Radiative recombination on a bare ion: a two-channel model

Result
An electron of kinetic energy E is captured by a bare ion of charge Z into shell n, emitting a photon hν = E + Z²Ry/n². With η² = Z²Ry/E,

σ_rec,n = σ₀ η⁴ / [n(n² + η²)], σ₀ = 32π α³a₀²/(3√3) = 2.11 × 10⁻²² cm².

Here α is the fine-structure constant, a₀ the Bohr radius and Ry the Rydberg energy.

Premises
The electron is nonrelativistic, the nucleus is infinitely heavy and emission is spontaneous. Nuclear spin is left out, so g_ion = 1 and g_n = 2n². Photoionisation of the shell, averaged over its states, follows Kramers:

σ_ph,n = [64π αa₀²/(3√3)] (n/Z²) [Z²Ry/(n²hν)]³.

The model
Keep one electron channel and one photon channel, coupled by a real number t. The reaction matrix K has zero diagonal and off-diagonal elements t. Then

S = (1 − iK)(1 + iK)⁻¹
S₁₁ = S₂₂ = (1 − t²)/(1 + t²)
S₁₂ = S₂₁ = −2it/(1 + t²).

S is unitary, and both directions have the same probability P = 4t²/(1 + t²)².

Averaged over incidence directions and w internal states, a channel of wave number k gives the cross section πP/(wk²). The electron side has w = 2g_ion (electron spin), the photon side w = 2g_n (polarisation):

σ_rec = πP/(2g_ion k_e²), k_e² = 2mE/ħ²
σ_ph = πP/(2g_n k_γ²), k_γ = hν/(ħc).

Dividing removes P and leaves the Milne relation:

σ_rec = (g_n/g_ion) (hν)²/(2mc²E) σ_ph.

Inserting Kramers' σ_ph, hν = E(n² + η²)/n² and Ry = α²mc²/2 gives the result at the top.

Numbers for Z = 1, n = 1, E = 1 eV
- Photon energy: 14.6 eV
- Kramers σ_ph: 6.39 × 10⁻¹⁸ cm²
- Required P = 4k_γ²σ_ph/π: 4.46 × 10⁻⁶
- Coupling t = √P/[1 + √(1 − P)]: 0.00106
- Model σ_rec = πP/(2k_e²): 2.67 × 10⁻²¹ cm²
- General formula: 2.67 × 10⁻²¹ cm²

The cross section depends on Z and E only through η², so an ion of charge Z has the σ_rec of Z = 1 at an energy Z² times higher.

From one pair to all channels
With many channels, P becomes the sum of |S_ij|² over all electron–photon pairs. Time-reversal symmetry makes this sum equal in both directions, so the Milne relation is unchanged.

Summing over all shells uses η²/[n(n² + η²)] = 1/n − n/(n² + η²):

σ_tot = σ₀η² [γ + Re ψ(1 + iη)],

with γ Euler's constant and ψ the digamma function. At the same energy σ_tot is 5.41 × 10⁻²¹ cm², of which n = 1 supplies 49.3 %.

Rate coefficient
For Maxwellian electrons, with Te in energy units, put λ = Z²Ry/Te, x = E/Te and v̄ = √(8Te/(πm)):

β = ⟨vσ_tot⟩ = σ₀v̄λ ∫₀^∞ e⁻ˣ [γ + Re ψ(1 + i√(λ/x))] dx.

For λ → ∞, Re ψ(1 + iη) tends to ln η, and the average of −ln x with weight e⁻ˣ is γ. Hence

β → σ₀v̄λ [½ ln λ + 3γ/2].

Since v̄λ ∝ Z²Te^(−1/2), the rate scales as Z²Te^(−1/2) times this logarithmic bracket. For Z = 1 and Te = 1 eV the integral gives β = 4.17 × 10⁻¹³ cm³/s and the limiting form 4.16 × 10⁻¹³ cm³/s.

The limit λ → ∞ replaces the integral in β by ½ ln λ + 3γ/2; both are plotted against Te for Z = 1, with the common factor σ₀v̄λ divided out. They coincide at low Te and part around λ = 1, where Te equals Z²Ry. At still higher Te the limiting form turns negative, while the full integral stays positive.

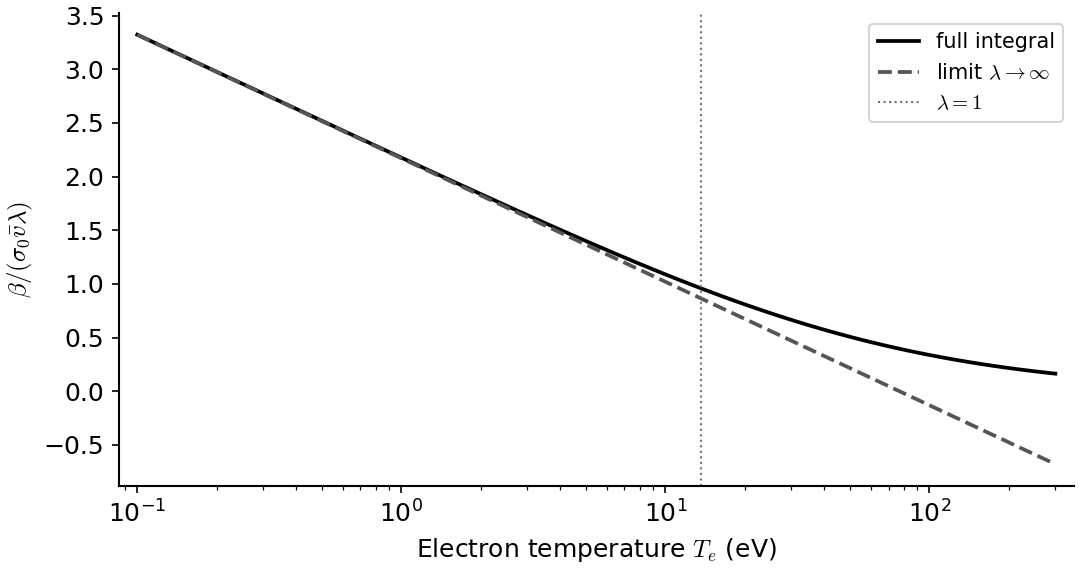

